# Linear specific-resistance limit of the superjunction

Dear colleague,

A drift region made of alternating n and p pillars of equal width $w$ has, at breakdown voltage $V$, the least specific on-resistance

$$R_{\min}=\frac{2wV}{\mu\,\varepsilon\,E_c^2},$$

where $\mu$ is the electron mobility, $\varepsilon$ the permittivity across the pillars and $E_c$ the largest field magnitude allowed. Below I derive this from stated premises, extract the doping and length that reach it, and put in numbers for GaN.

## Premises and conventions

The $x$ axis runs across the pillars and the $y$ axis along them, which is the direction of current. Nothing depends on the third coordinate. The pillars repeat with period $2w$, and the drift region has length $L$ along $y$.

1. **Charge balance.** The n pillars hold donors of density $N$, the p pillars acceptors of the same density $N$, and the junctions are abrupt.
2. **Off state.** Both pillars are fully depleted and every dopant is ionised. The charge density is $+qN$ in the n pillars and $-qN$ in the p pillars, with $q>0$ the elementary charge.
3. **Field.** The potential is the sum of a part periodic in $x$ and a part linear in $y$. The end planes $y=0$ and $y=L$ carry the potential that this sum gives them. The axes $x$ and $y$ are principal axes of the permittivity tensor, and $\varepsilon$ is its component along $x$.
4. **Breakdown.** The voltage limit is reached when $|\mathbf E|$ first equals $E_c$ somewhere in the drift region. $E_c$ does not depend on $N$, $L$ or the direction of the field.
5. **On state.** Electrons of density $N$ carry an ohmic current through the full width $w$ of each n pillar. The p pillars carry none. The mobility $\mu$ along $y$ does not depend on $N$, and only the resistance of the drift region is counted.

The specific on-resistance $R$ is the on-state voltage across the drift region divided by the current per total area, p pillars included.

## The field in the depleted pillars

Put $x=0$ at the centre of an n pillar. Call the lateral field $F(x)$ and the constant longitudinal field $E_y$. I count $E_y$ as a positive magnitude. Since $E_y$ is constant, it contributes nothing to the divergence of the displacement, and Gauss's law becomes

$$\varepsilon\frac{dF}{dx}=\begin{cases}+qN, & |x|<w/2,\\ -qN, & w/2<x<3w/2.\end{cases}$$

No sheet charge sits at the junctions, so $F$ is continuous there. Integration gives

$$F(x)=\begin{cases} qNx/\varepsilon + C, & |x|\le w/2,\\ qN(w-x)/\varepsilon + C, & w/2\le x\le 3w/2.\end{cases}$$

The lateral part of the potential is periodic, so the integral of $F$ over one period is zero. The two linear pieces each integrate to zero over their own pillar, which leaves $2wC=0$ and hence $C=0$.

The lateral field therefore vanishes at the centre of every pillar and has its greatest magnitude at the junctions:

$$E_x\equiv F(w/2)=\frac{qNw}{2\varepsilon}. \tag{1}$$

The factor 2 in the denominator arises because each pillar is depleted from both sides: each junction takes up the charge of half a pillar.

The full field is $(F(x),E_y)$. It is free of curl, because $F$ depends on $x$ alone and $E_y$ is constant. Its magnitude is $\sqrt{F^2+E_y^2}$, which is greatest where $|F|$ is greatest, at the junctions. Premise 4 thus reads

$$E_x^2+E_y^2\le E_c^2, \tag{2}$$

with equality at breakdown. Two points at the same $x$ on the two end planes differ in potential by

$$V=E_yL, \tag{3}$$

whatever $x$ is. This is the voltage meant throughout.

The third premise has a price that can be computed. Between the centre of an n pillar and the centre of the next p pillar, the lateral potential changes by

$$\Delta\phi=\int_0^w F\,dx=\frac{E_xw}{2}, \tag{4}$$

the area of a triangle of base $w$ and height $E_x$. The end planes carry this variation, so they are not equipotentials. The field distortion near a flat metal contact lies outside the model.

## The on-resistance

Apply a small voltage $v$ along the drift region. The current density inside an n pillar is $q\mu Nv/L$. That pillar fills the width $w$ out of each period $2w$, so the current per total area is half as large. Hence

$$R=\frac{v}{\tfrac12\,q\mu Nv/L}=\frac{2L}{q\mu N}. \tag{5}$$

Now replace the two design quantities $N$ and $L$ by the two fields. Equation (1) gives $N=2\varepsilon E_x/(qw)$ and equation (3) gives $L=V/E_y$. Therefore

$$R=\frac{2V}{E_y}\,\frac{1}{q\mu}\,\frac{qw}{2\varepsilon E_x}=\frac{wV}{\mu\,\varepsilon\,E_xE_y}. \tag{6}$$

The 2 from the idle p pillars has cancelled the 2 from two-sided depletion. Equation (6) also shows the conflict in the design. A large $E_x$ means high doping, a large $E_y$ means a short drift region, and both draw on the same allowance $E_c$.

## The minimum

At fixed $w$ and $V$, the least $R$ belongs to the greatest product $E_xE_y$ that condition (2) permits. From $(E_x-E_y)^2\ge0$ follows

$$E_xE_y\le\frac{E_x^2+E_y^2}{2}\le\frac{E_c^2}{2}.$$

The first inequality becomes an equality when $E_x=E_y$, the second when the field cap is reached. Both hold together at one point with positive fields:

$$E_x=E_y=\frac{E_c}{\sqrt2}. \tag{7}$$

Inserting the product $E_c^2/2$ in equation (6) gives

$$\boxed{R_{\min}=\frac{2wV}{\mu\,\varepsilon\,E_c^2}} \tag{8}$$

Since the inequalities cover every pair of fields allowed by (2), this is the global minimum over $N$ and $L$.

The doping and length that reach it follow from (1), (3) and (7):

$$N_{\rm opt}=\frac{\sqrt2\,\varepsilon E_c}{qw},\qquad L_{\rm opt}=\frac{\sqrt2\,V}{E_c}. \tag{9}$$

These two expressions explain the linear law. The optimum doping does not contain $V$, so a higher rating changes the length alone, and the length grows in proportion to $V$. The dose per pillar, $N_{\rm opt}w=\sqrt2\,\varepsilon E_c/q$, contains neither $V$ nor $w$. Halving the pillar width at fixed $\mu$ and $E_c$ therefore doubles the doping and halves the resistance.

## Comparison with a uniform layer

To see what the linear law gains, take a uniformly doped n layer of thickness $W$ with the same $\mu$ and $E_c$, and with permittivity $\varepsilon$ along its own field. Its field is $E_c$ at the blocking junction and falls with slope $qN/\varepsilon$. If the layer is fully depleted at breakdown,

$$V=E_cW-\frac{qNW^2}{2\varepsilon}.$$

Solving for $N$ and using $R=W/(q\mu N)$, since here the whole area conducts, gives

$$R_{\rm u}=\frac{W^3}{2\mu\varepsilon\,(E_cW-V)}.$$

The derivative with respect to $W$ vanishes when $3(E_cW-V)=E_cW$, that is at $W=(3/2)(V/E_c)$. The denominator goes to zero at $W=V/E_c$, and $R_{\rm u}$ decreases from there to this point and increases beyond it, so the point is the minimum.

The field at the far side is $2(V/W)-E_c$, which equals $E_c/3$ at the minimum. The layer is thus fully depleted, as supposed. Full depletion ends at $W=2(V/E_c)$. A thicker layer keeps the doping of that limiting case and adds undepleted length, so it has a higher resistance. The result is

$$R_{\rm u,min}=\frac{27}{8}\,\frac{V^2}{\mu\,\varepsilon\,E_c^3},\qquad \frac{R_{\min}}{R_{\rm u,min}}=\frac{16}{27}\,\frac{wE_c}{V}. \tag{10}$$

Within these premises the pillars win when $V>16wE_c/27$, and their advantage grows in proportion to $V/w$.

## What a doping error does

Suppose both pillars receive the density $N=rN_{\rm opt}$, so that they remain balanced. Then $E_x=rE_c/\sqrt2$, and the cap leaves

$$E_y=\frac{E_c}{\sqrt2}\sqrt{2-r^2},\qquad 0<r<\sqrt2.$$

Two different questions can now be asked.

**The length is redesigned to keep $V$.** Equation (6) gives

$$\frac{R}{R_{\min}}=\frac{1}{r\sqrt{2-r^2}}. \tag{11}$$

With $r=1+\delta$ and small $\delta$ this is $1+2\delta^2$ to second order. The term linear in $\delta$ is absent, as it must be at a minimum.

**The length stays at $L_{\rm opt}$.** The breakdown voltage changes from $V$ to

$$V'=V\sqrt{2-r^2}, \tag{12}$$

which is $V(1-\delta)$ to first order. By equation (5) the resistance becomes $R_{\min}/r$. A finished device thus trades voltage for resistance at first order, while the resistance at a fixed rating responds at second order.

## Numbers for GaN at 1700 V

Take $V=$ 1700 V and $w=$ 1 µm. Equation (1) needs the permittivity across the pillars. I therefore let the pillars alternate along the $c$ axis of wurtzite GaN, with the current perpendicular to $c$. The static relative permittivity along $c$ is 10.4 at 300 K (compiled value, Ioffe Institute). The spontaneous polarisation is taken as equal in both pillars, so it adds no charge at the junctions.

Two parameters are assumed: a mobility $\mu=$ 500 cm²/(V s) and a field cap $E_c=$ 300 V/µm. The results below are therefore those of the model.

| Quantity | Formula | Value |
|---|---|---|
| Field components $E_x=E_y$ | $E_c/\sqrt2$ | 212 V/µm |
| Doping of each pillar | $\sqrt2\,\varepsilon E_c/(qw)$ | 2.44 × 10¹⁷ cm⁻³ |
| Drift length | $\sqrt2\,(V/E_c)$ | 8.01 µm |
| Lateral potential change | $E_xw/2$ | 106 V |
| Specific on-resistance | $2wV/(\mu\varepsilon E_c^2)$ | 8.21 × 10⁻⁵ Ω cm² |

For the comparison, let the uniform layer have its field along $c$ and the same assumed $\mu$ and $E_c$. Its least specific resistance is 7.85 × 10⁻⁴ Ω cm², so the ratio in (10) is 0.105. The two limits cross at 178 V, below the rating chosen here.

At which voltage ratings do the pillars have the lower resistance limit? Both limits are plotted against $V$ for a fixed pillar width $w=$ 1 µm, relative permittivity 10.4, mobility $\mu=$ 500 cm²/(V s) and field cap $E_c=$ 300 V/µm. The uniform layer has the lower limit to the left of the crossing at 178 V and the pillars to the right of it, where the gap widens steadily because one limit grows as $V$ and the other as $V^2$.

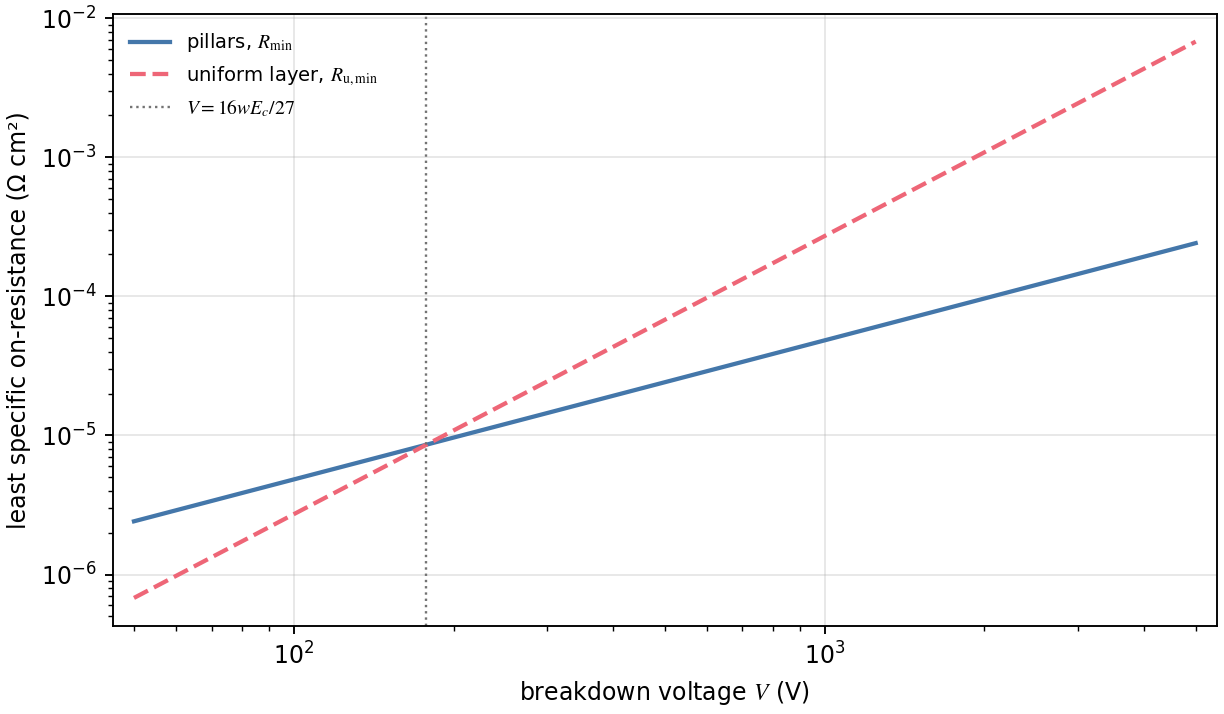

Finally, let both pillars be doped 10 % above the optimum. If the drift region is lengthened to 9.02 µm to hold the rating, the specific resistance exceeds the minimum by 2.3 %. If the length is left unchanged, the breakdown voltage falls to 1510 V and the specific resistance to 7.46 × 10⁻⁵ Ω cm².